# Porosity of a low-permittivity film from its dielectric constant

A model porous fluorinated silica film, deposited by plasma-enhanced chemical vapour deposition, consists of a solid skeleton and empty pores. Let $P$ be the porosity, the pore volume divided by the film volume. Let $k$ be the relative permittivity of the film and $k_s>1$ that of the dense skeleton, both at the same low frequency. The pores have relative permittivity 1. SI units are used throughout.

The relation to be derived is

$$\frac{k-1}{k+2}=(1-P)\,\frac{k_s-1}{k_s+2},$$

which, solved for the porosity, reads

$$P=1-\frac{(k-1)(k_s+2)}{(k+2)(k_s-1)} .$$

The first derivation counts dipoles. The second solves a boundary-value problem for continuous media and contains no dipole units. At each prompt, cover the lines below it and write down your prediction first.

## First derivation: counting dipoles

### Step 1. Two expressions for the polarisation

Describe the skeleton as a collection of small polarisable units. Start with one kind of unit, with number density $N$ in the film. Each unit acquires a dipole moment proportional to the field acting on it:

$$\mathbf p=\alpha\,\mathbf E_{\rm loc}.$$

This defines the polarisability $\alpha$, taken as a scalar. Write $\boldsymbol\Pi$ for the dipole moment per unit film volume, so that the letter $P$ stays free for porosity. Then

$$\boldsymbol\Pi=N\alpha\,\mathbf E_{\rm loc}.$$

The macroscopic field $\mathbf E$ is the field averaged over many units and pores. The definition of the film's permittivity gives a second expression:

$$\boldsymbol\Pi=\varepsilon_0(k-1)\,\mathbf E .$$

> **Predict.** May you set $\mathbf E_{\rm loc}=\mathbf E$ and divide the two expressions?

No. The macroscopic field contains the smoothed field of all the polarised matter, including the matter at the unit's own place. The field acting on a unit comes from the external sources and the other units. The difference has to be calculated.

### Step 2. The field of the distant matter

Draw a sphere of radius $R$ around one unit. Let $R$ be large compared with the unit spacing and the pore size, and small compared with the film thickness. Treat the matter outside the sphere as a continuum with uniform polarisation $\boldsymbol\Pi$ along $z$.

The complete continuum is the continuum with a spherical hole plus a uniformly polarised plug that fits the hole. The plug carries the bound surface charge density $+\Pi\cos\theta$, where $\theta$ is measured from $z$. Subtracting the plug, with all polarisation held fixed, adds the opposite charge on the wall of the hole:

$$\sigma=-\Pi\cos\theta .$$

> **Predict.** Does this wall charge strengthen or weaken the field at the centre?

The wall is negative on the $+z$ side and positive on the $-z$ side. A field points from positive to negative charge, so the contribution points along $+z$ and strengthens the field.

For its size, take a wall element of area $R^2\sin\theta\,d\theta\,d\varphi$. Its field at the centre has the $z$ component

$$dE_z=-\frac{\sigma\cos\theta}{4\pi\varepsilon_0R^2}\,R^2\sin\theta\,d\theta\,d\varphi .$$

The radius cancels. Inserting $\sigma$ and integrating over $\varphi$ gives

$$E_{\rm wall}=\frac{2\pi\Pi}{4\pi\varepsilon_0}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta
=\frac{\Pi}{2\varepsilon_0}\cdot\frac23=\frac{\Pi}{3\varepsilon_0}.$$

### Step 3. The field of the near units

The other units inside the sphere must be put back one by one. A neighbour with moment $p$ along $z$, at distance $r$ and angle $\theta$, produces at the centre

$$E_z=\frac{p\,(3\cos^2\theta-1)}{4\pi\varepsilon_0r^3}.$$

> **Predict.** What is left if neighbours at a given distance are found in all directions with equal probability?

The directional average contains

$$\int_0^\pi(3\cos^2\theta-1)\sin\theta\,d\theta=2-2=0 .$$

The transverse components cancel on averaging over the azimuth. Two premises enter here. The surroundings are isotropic when averaged over all units, and every unit is assigned the same mean moment. With them, the near units contribute zero mean field, and

$$\mathbf E_{\rm loc}=\mathbf E+\frac{\boldsymbol\Pi}{3\varepsilon_0}.$$

Substituting $\boldsymbol\Pi=\varepsilon_0(k-1)\mathbf E$ gives

$$\mathbf E_{\rm loc}=\mathbf E+\frac{k-1}{3}\mathbf E=\frac{k+2}{3}\,\mathbf E .$$

### Step 4. From the local field to the permittivity

Equate the two expressions for the polarisation:

$$\varepsilon_0(k-1)=N\alpha\,\frac{k+2}{3}.$$

Therefore

$$\frac{k-1}{k+2}=\frac{N\alpha}{3\varepsilon_0}.$$

This is the Clausius–Mossotti relation; its optical counterpart is the Lorentz–Lorenz relation. The right-hand side is proportional to the number of units per volume.

> **Predict.** Suppose the skeleton contains several kinds of unit, some with fluorine and some without. What replaces $N\alpha$?

Assign each kind its own mean moment and let the surroundings be isotropic for every pair of kinds. All kinds then have the same mean local field, and their polarisations add:

$$N\alpha\;\longrightarrow\;\sum_iN_i\alpha_i .$$

### Step 5. Apply the relation twice

For the dense skeleton, with densities $N_{s,i}$,

$$\frac{k_s-1}{k_s+2}=\frac{1}{3\varepsilon_0}\sum_iN_{s,i}\alpha_i .$$

> **Predict.** How do the densities change when a fraction $P$ of the volume is empty?

A film volume $V$ contains the skeleton volume $(1-P)V$. If the composition and density of the skeleton are unchanged, every number density becomes

$$N_i=(1-P)N_{s,i}.$$

If the polarisabilities are also unchanged, the common factor leaves the sum:

$$\frac{k-1}{k+2}=\frac{1-P}{3\varepsilon_0}\sum_iN_{s,i}\alpha_i
=(1-P)\,\frac{k_s-1}{k_s+2}.$$

Dividing by $(k_s-1)/(k_s+2)$ and solving for $P$ gives the stated porosity. This completes the first derivation.

## Second derivation: a grain that leaves the outer field unchanged

### Step 1. Choose the building block

Now treat skeleton and void as continuous media. Take a ball of radius $b$ with a concentric core of radius $a$. The core is skeleton with permittivity $k_s$, and the shell is void with permittivity 1. Surround the ball by a uniform medium whose permittivity $k$ is still unknown.

Apply a uniform field $E_0$ along $z$. The aim is to choose $k$ so that the field outside the ball remains exactly $E_0$.

> **Predict.** Which terms may the potential contain in the core, in the shell and outside?

In each region the potential satisfies Laplace's equation. For the angular dependence $\cos\theta$, the radial solutions are $r$ and $r^{-2}$. Regularity at the centre removes $r^{-2}$ from the core, and the demand for an unchanged outer field removes it outside. With constants $A$, $B$ and $C$,

$$\begin{aligned}
\phi_{\rm core}&=-C\,r\cos\theta,\\
\phi_{\rm shell}&=-\left(A\,r-\frac{B}{r^2}\right)\cos\theta,\\
\phi_{\rm out}&=-E_0\,r\cos\theta .
\end{aligned}$$

### Step 2. Match at the core surface

There is no free charge on the interfaces. The potential and the normal component of the displacement are therefore continuous. At $r=a$ these conditions read

$$C=A-\frac{B}{a^3},\qquad k_sC=A+\frac{2B}{a^3}.$$

Eliminating $C$ gives

$$(k_s-1)A=(k_s+2)\frac{B}{a^3}.$$

Define

$$\beta=\frac{k_s-1}{k_s+2}.$$

Then $B=\beta a^3A$.

> **Predict.** Is the field in the core uniform?

Yes: the core potential is proportional to $z=r\cos\theta$. Its field is $C=(1-\beta)\,A=\frac{3}{k_s+2}\,A$.

### Step 3. Match at the outer surface

Let $f=a^3/b^3$ be the fraction of the ball occupied by skeleton. At $r=b$ the two conditions give

$$E_0=A-\frac{B}{b^3}=A(1-f\beta),$$

$$kE_0=A+\frac{2B}{b^3}=A(1+2f\beta).$$

Their ratio fixes the surrounding permittivity:

$$k=\frac{1+2f\beta}{1-f\beta}.$$

> **Predict.** Form $k-1$ and $k+2$. What happens to the denominators when you divide them?

The two combinations are

$$k-1=\frac{3f\beta}{1-f\beta},\qquad k+2=\frac{3}{1-f\beta}.$$

The denominators cancel, leaving

$$\frac{k-1}{k+2}=f\beta=f\,\frac{k_s-1}{k_s+2}.$$

### Step 4. Check the averages inside the ball

The $z$ component of the shell field is $A+B(3\cos^2\theta-1)/r^3$. Its second term averages to zero over directions. The mean field in the ball is therefore

$$fC+(1-f)A=A(1-f\beta)=E_0 .$$

The mean displacement divided by $\varepsilon_0$ is

$$fk_sC+(1-f)A=A(1+2f\beta)=kE_0 .$$

Thus the ball has the same mean field and mean displacement as the medium it displaces.

### Step 5. Build the whole film

Fill an ideal parallel-plate capacitor, without edge fields, with the uniform medium $k$. Replace a ball of this medium by a coated ball with skeleton fraction $f$.

> **Predict.** Does the capacitance change?

It does not. The field outside the ball is unchanged, so the voltage and the plate charge are unchanged. The same holds for further balls that do not overlap, whatever their sizes, provided that all have the same $f$.

The balls can take up all the volume except an arbitrarily small remainder. In each round, place enough small cubes in the remaining region to cover at least half of it, and put the inscribed ball in each cube. A ball occupies the fraction $\eta=\pi/6$ of its cube, so each round removes at least $\eta/2$ of the remainder. After $n$ rounds the remaining fraction is at most $(1-\eta/2)^n$, which tends to zero.

Finally, replace the remainder, of volume $v$, by void. Let the capacitance change from $\mathcal C$ to $\mathcal C'$. At fixed voltage $U$, the old potential is a trial function for Dirichlet's minimum principle:

$$\tfrac12\mathcal C'U^2\le\tfrac12\mathcal CU^2-\tfrac12\varepsilon_0(k-1)E_0^2v .$$

At fixed charge $Q$, the old displacement is a trial function for Thomson's minimum principle:

$$\frac{Q^2}{2\mathcal C'}\le\frac{Q^2}{2\mathcal C}+\tfrac12\varepsilon_0k(k-1)E_0^2v .$$

As $v\to0$, the two bounds force $\mathcal C'\to\mathcal C$. The film now consists of skeleton and void, has permittivity $k$, and has skeleton fraction $f=1-P$. Hence

$$\frac{k-1}{k+2}=(1-P)\,\frac{k_s-1}{k_s+2},$$

and solving for $P$ again gives the stated porosity. This completes the second derivation.

## Use the result

Put the porosity over a common denominator. The numerator is

$$(k+2)(k_s-1)-(k-1)(k_s+2)=3(k_s-k),$$

so

$$P=\frac{3(k_s-k)}{(k+2)(k_s-1)} .$$

This form shows the end points: $k=k_s$ gives $P=0$, and $k=1$ gives $P=1$. Since $(k-1)/(k+2)$ has the positive derivative $3/(k+2)^2$, $P$ falls steadily as $k$ rises between them.

For the model film, take a reading $k=$ 2.5 and an assumed skeleton permittivity $k_s=$ 3.6. The porosity is

$$P=0.282.$$

> **Predict.** If the assumed skeleton permittivity is raised while the reading stays the same, does the inferred porosity rise or fall?

It rises, because $(k_s-1)/(k_s+2)$ increases with $k_s$ and a smaller skeleton fraction then suffices. With the assumed value $k_s=$ 3.8, the same reading gives $P=$ 0.310. An error in the skeleton permittivity therefore becomes an error in porosity even when $k$ is known perfectly.

## What each route assumes

**Both routes** assume a linear, isotropic response, empty pores, and a skeleton with the same permittivity in the porous film as in the dense material. For fluorinated silica, this last premise includes an unchanged fluorine content of the skeleton. Both describe the film by a uniform macroscopic field.

**The dipole route** also assumes:

- structure much finer than the film thickness;
- fixed scalar polarisabilities of units that act as point dipoles;
- surroundings that are isotropic on average;
- the same mean moment for all units of one kind, wherever they sit in the skeleton.

It specifies no pore shape. The condition of equal moments takes the place of a detailed geometry.

**The coated-ball route** also assumes:

- continuous media with sharp, uncharged interfaces;
- spherical skeleton grains, each surrounded by a void shell;
- the same skeleton fraction in every ball, with ball sizes extending towards zero.

It needs no polarisabilities and no local-field argument. It does not require a small skeleton fraction.

> **Predict.** Where does the local field of the first route reappear in the second?

From $k+2=3/(1-f\beta)$ and $E_0=A(1-f\beta)$ follows

$$A=\frac{k+2}{3}E_0 .$$

The uniform part of the shell field equals the local field of the first route. Moreover, every core has the same uniform field $C$. The coated-ball geometry thus gives equal polarisation throughout the skeleton, in agreement with the equal-moment premise.

### Exchange skeleton and void

Now let each ball have a void core and a skeleton shell, so that the pores are isolated spheres.

> **Predict.** Does the porosity formula survive this exchange?

The matching conditions depend on permittivity ratios. Divide all permittivities by $k_s$: the shell becomes 1, the core $1/k_s$ and the surroundings $k/k_s$. The core fraction is now $P$. The coated-ball result becomes

$$\frac{k-k_s}{k+2k_s}=P_{\rm iso}\,\frac{1-k_s}{1+2k_s},$$

and therefore

$$P_{\rm iso}=\frac{(k_s-k)(2k_s+1)}{(k_s-1)(k+2k_s)} .$$

Dividing by the earlier porosity gives

$$\frac{P_{\rm iso}}{P}=\frac{(2k_s+1)(k+2)}{3(k+2k_s)}
=1+\frac{2(k_s-1)(k-1)}{3(k+2k_s)} .$$

For $1<k<k_s$ this ratio exceeds 1. With the first pair of model values, isolated pores require $P_{\rm iso}=$ 0.358, compared with $P=$ 0.282 for coated skeleton grains. The same permittivity reading thus corresponds to different porosities in the two geometries.

How much does the inferred porosity depend on the geometry across the whole range of film permittivities? The plot shows $P$ and $P_{\rm iso}$ against $k$ for a fixed skeleton permittivity $k_s=$ 3.6, with the reading $k=$ 2.5 marked. The two curves meet only at the end points $k=1$ and $k=k_s$; between them, isolated pores always require the higher porosity.

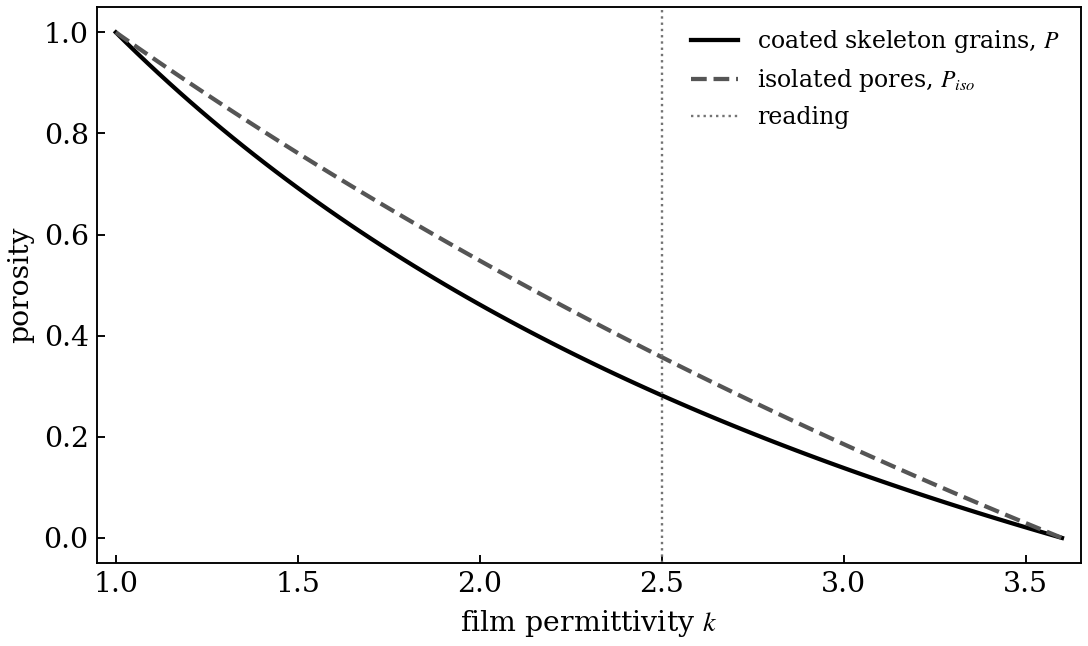

The difference persists when the pores become few. As $k\to k_s$, the ratio tends to

$$1+\frac{2(k_s-1)^2}{9k_s},$$

which is still greater than 1. A small pore fraction is therefore not the condition that justifies the Lorentz–Lorenz porosity. Its justification is the equal-moment premise of the first route or the void-coated grains of the second.